## Can the gas keep the metal free of both carbon and oxide?

**Question.** A model metal M is deposited at 800 K from a pentacarbonyl with the stoichiometry of $\mathrm{Fe(CO)_5}$. The vapour decomposes completely, $\mathrm{M(CO)_5 \to M + 5\,CO}$, and $\mathrm{CO_2}$ is added. The carbon-bearing pressure $P_C = p_{\mathrm{CO}} + p_{\mathrm{CO_2}}$ is 1000 Pa. Predict how the carbon-free and oxide-free window responds to each of these changes, made separately: (a) $P_C$ is doubled; (b) argon is added at fixed $p_{\mathrm{CO}}$ and $p_{\mathrm{CO_2}}$; (c) the metal is replaced by one with half the value of $\rho$ defined below; (d) the temperature is raised to 850 K at fixed $P_C$.

**Lecturer.** Premises first. The gases are ideal. The solids considered are pure M, one pure oxide of M, and pure carbon. "Avoiding" a solid means that the gas is strictly undersaturated with respect to it. Two constants enter:

- $K_B = p_{\mathrm{CO_2}}/p_{\mathrm{CO}}^2$ at equilibrium with solid carbon, for $\mathrm{2\,CO = C + CO_2}$. It has the unit of inverse pressure, and I assume 0.001 $\mathrm{Pa^{-1}}$ at 800 K.
- $\rho = p_{\mathrm{CO_2}}/p_{\mathrm{CO}}$ at metal–oxide equilibrium. I assume 0.8 at 800 K.

**Student.** Why do we need a theorem? Carbon comes from too much CO, and oxide comes from too much $\mathrm{CO_2}$. I just choose a ratio in between.

**Lecturer.** That presumes there is an "in between". Let $r = p_{\mathrm{CO_2}}/p_{\mathrm{CO}}$. Then
$$p_{\mathrm{CO}} = \frac{P_C}{1+r}, \qquad p_{\mathrm{CO_2}} = \frac{r\,P_C}{1+r},$$
and the carbon activity set by the gas is
$$a_C = \frac{K_B\,p_{\mathrm{CO}}^2}{p_{\mathrm{CO_2}}} = \frac{K_B P_C}{r(1+r)}.$$
Avoiding carbon requires $a_C<1$, so $r(1+r) > K_B P_C$. Avoiding oxide requires $r<\rho$. For $r>0$ the product $r(1+r)$ rises strictly, so on $0<r<\rho$ it takes every value between 0 and $\rho(1+\rho)$, ends excluded. A suitable $r$ therefore exists if and only if
$$P_C < P^* = \frac{\rho(1+\rho)}{K_B}.$$
When it exists, the window is $r_C<r<\rho$, with
$$r_C = \frac{-1+\sqrt{1+4K_BP_C}}{2}.$$

**Student.** And for our starting gas?

**Lecturer.** The limit is $P^*=$ 1440 Pa, above the 1000 Pa in use. The window runs from $r_C=$ 0.618 to $\rho=$ 0.8. The carbonyl supplies five CO per molecule, so you add between 3.09 and 4 molecules of $\mathrm{CO_2}$ per molecule of carbonyl. Without added $\mathrm{CO_2}$, $r$ tends to zero and $a_C$ grows without bound.

### (a) Doubling the carbon-bearing pressure

**Student.** Doubling both pressures leaves $r$ unchanged. Nothing should happen.

**Lecturer.** Nothing happens to the oxide edge, because it depends on $r$ alone. But $a_C$ is proportional to $P_C$ at fixed $r$, so the carbon edge moves up. How far? The product $r_C(1+r_C)$ must double. Multiplying $r_C$ by $\sqrt2$ doubles its square but not its linear term, which is too little. Multiplying by 2 doubles the linear term and quadruples the square, which is too much. So $r_C$ grows by a factor between $\sqrt2$ and 2.

**Student.** Then it is at least 0.874, already above $\rho$. The window closes before we calculate anything.

**Lecturer.** Now the calculation: at 2000 Pa, $r_C=$ 1, against $\rho=$ 0.8. The window is closed.

**Student.** I'd add more $\mathrm{CO_2}$ and burn the carbon off.

**Lecturer.** At this $P_C$, every $r$ below $\rho$ gives $a_C > P_C/P^* =$ 1.39. To bring $a_C$ below 1 you must take $r$ above 1, and there the gas oxidises the metal.

### (b) Adding argon

**Student.** So dilution helps, and argon opens the window again.

**Lecturer.** Look at what is held fixed. Here $p_{\mathrm{CO}}$ and $p_{\mathrm{CO_2}}$ stay as they were and the total pressure rises. Neither $r$ nor $a_C$ contains the argon pressure, so the response is zero. If you instead held the total pressure fixed and let argon displace the other gases, $P_C$ would fall, and $r_C$ with it.

### (c) Halving $\rho$

**Student.** The limit halves. Half the tolerance for $\mathrm{CO_2}$, half the pressure.

**Lecturer.** The sign is right, but the size is not. A lower $\rho$ limits the $\mathrm{CO_2}$ fraction and also leaves more of $P_C$ as CO. The ratio of new to old limit is
$$\frac{P^*_{\rho/2}}{P^*_{\rho}} = \frac12\,\frac{1+\rho/2}{1+\rho}.$$
The second fraction lies between $1/2$ and 1, so the limit falls to between a quarter and a half of its old value.

**Student.** And the number?

**Lecturer.** The factor is 0.389, which gives $P^*=$ 560 Pa. That is below 1000 Pa, so the window is closed. The carbon edge has stayed at 0.618, while the oxide edge has dropped to 0.400.

### (d) Heating

**Lecturer.** For this change I assume two reaction enthalpies, constant over the interval: $h_B=$ −170 kJ/mol for $\mathrm{2\,CO = C + CO_2}$, and $h_O=$ 10 kJ/mol for oxidation of the metal per mole of $\mathrm{CO_2}$ consumed. The oxidation constant is $p_{\mathrm{CO}}/p_{\mathrm{CO_2}} = 1/\rho$, so van 't Hoff's equation gives
$$\frac{d\ln K_B}{dT}=\frac{h_B}{RT^2}, \qquad \frac{d\ln\rho}{dT}=-\frac{h_O}{RT^2}.$$

**Student.** With $h_O$ positive, heating lowers $\rho$. Oxide forms more easily, so the window must shrink.

**Lecturer.** You have followed one edge. $K_B$ falls too, which lowers the carbon edge. To compare them, differentiate the limit:
$$\frac{d\ln P^*}{dT} = \frac{-h_B - n\,h_O}{RT^2}, \qquad n=\frac{1+2\rho}{1+\rho}.$$
Since $1<n<2$ and $-h_B>2h_O>0$, the slope is positive at every temperature in the interval. The limit rises.

**Student.** By how much, before you reach for the exact expression?

**Lecturer.** $K_B$ falls by a factor $f=$ 4.50, and $\rho$ is multiplied by $g=$ 0.915. Because $n$ lies between 1 and 2, $P^*$ is multiplied by something between $fg^2=$ 3.77 and $fg=$ 4.12. The full calculation has
$$K_B(T)=K_B(T_0)\,e^{-\frac{h_B}{R}\left(\frac1T-\frac1{T_0}\right)}, \qquad \rho(T)=\rho(T_0)\,e^{\frac{h_O}{R}\left(\frac1T-\frac1{T_0}\right)},$$
where $T_0$ is the starting temperature. It gives $\rho=$ 0.732, $P^*=$ 5700 Pa and a factor of 3.96.

**Student.** Then heating would also rescue the doubled pressure from part (a)?

**Lecturer.** In this model, yes: 2000 Pa is below the new limit. The window then runs from 0.334 to 0.732.

Heating rescues the doubled pressure because the carbon edge falls faster than the oxide edge. The plot follows both edges from 800 K to 850 K, with $P_C$ held at 1000 Pa or at 2000 Pa. At the lower pressure the window is open throughout and widens, while at the higher one it opens where the carbon edge drops below the oxide edge.

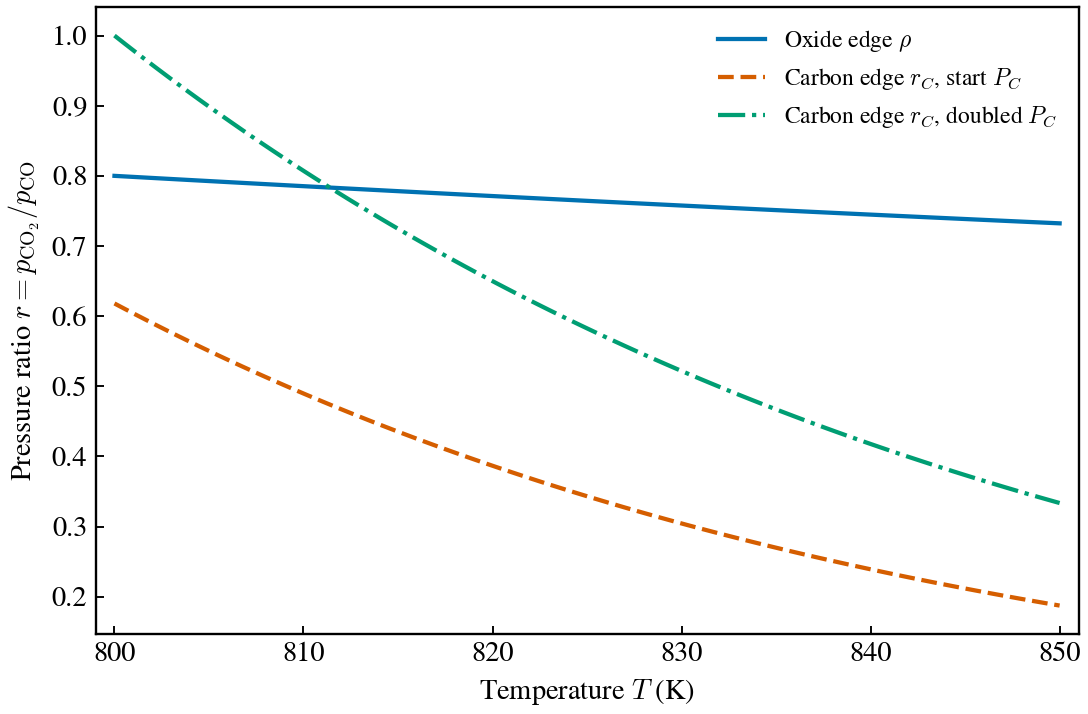

| Case | $P_C$ (Pa) | $P^*$ (Pa) | Carbon edge $r_C$ | Oxide edge $\rho$ | Window |
|---|---:|---:|---:|---:|---|
| Start | 1000 | 1440 | 0.618 | 0.8 | open |
| (a) $P_C$ doubled | 2000 | 1440 | 1 | 0.8 | closed |
| (b) Argon added | 1000 | 1440 | 0.618 | 0.8 | open, unchanged |
| (c) $\rho$ halved | 1000 | 560 | 0.618 | 0.400 | closed |
| (d) Heated | 1000 | 5700 | 0.187 | 0.732 | open, wider |
| (a) and (d) together | 2000 | 5700 | 0.334 | 0.732 | open |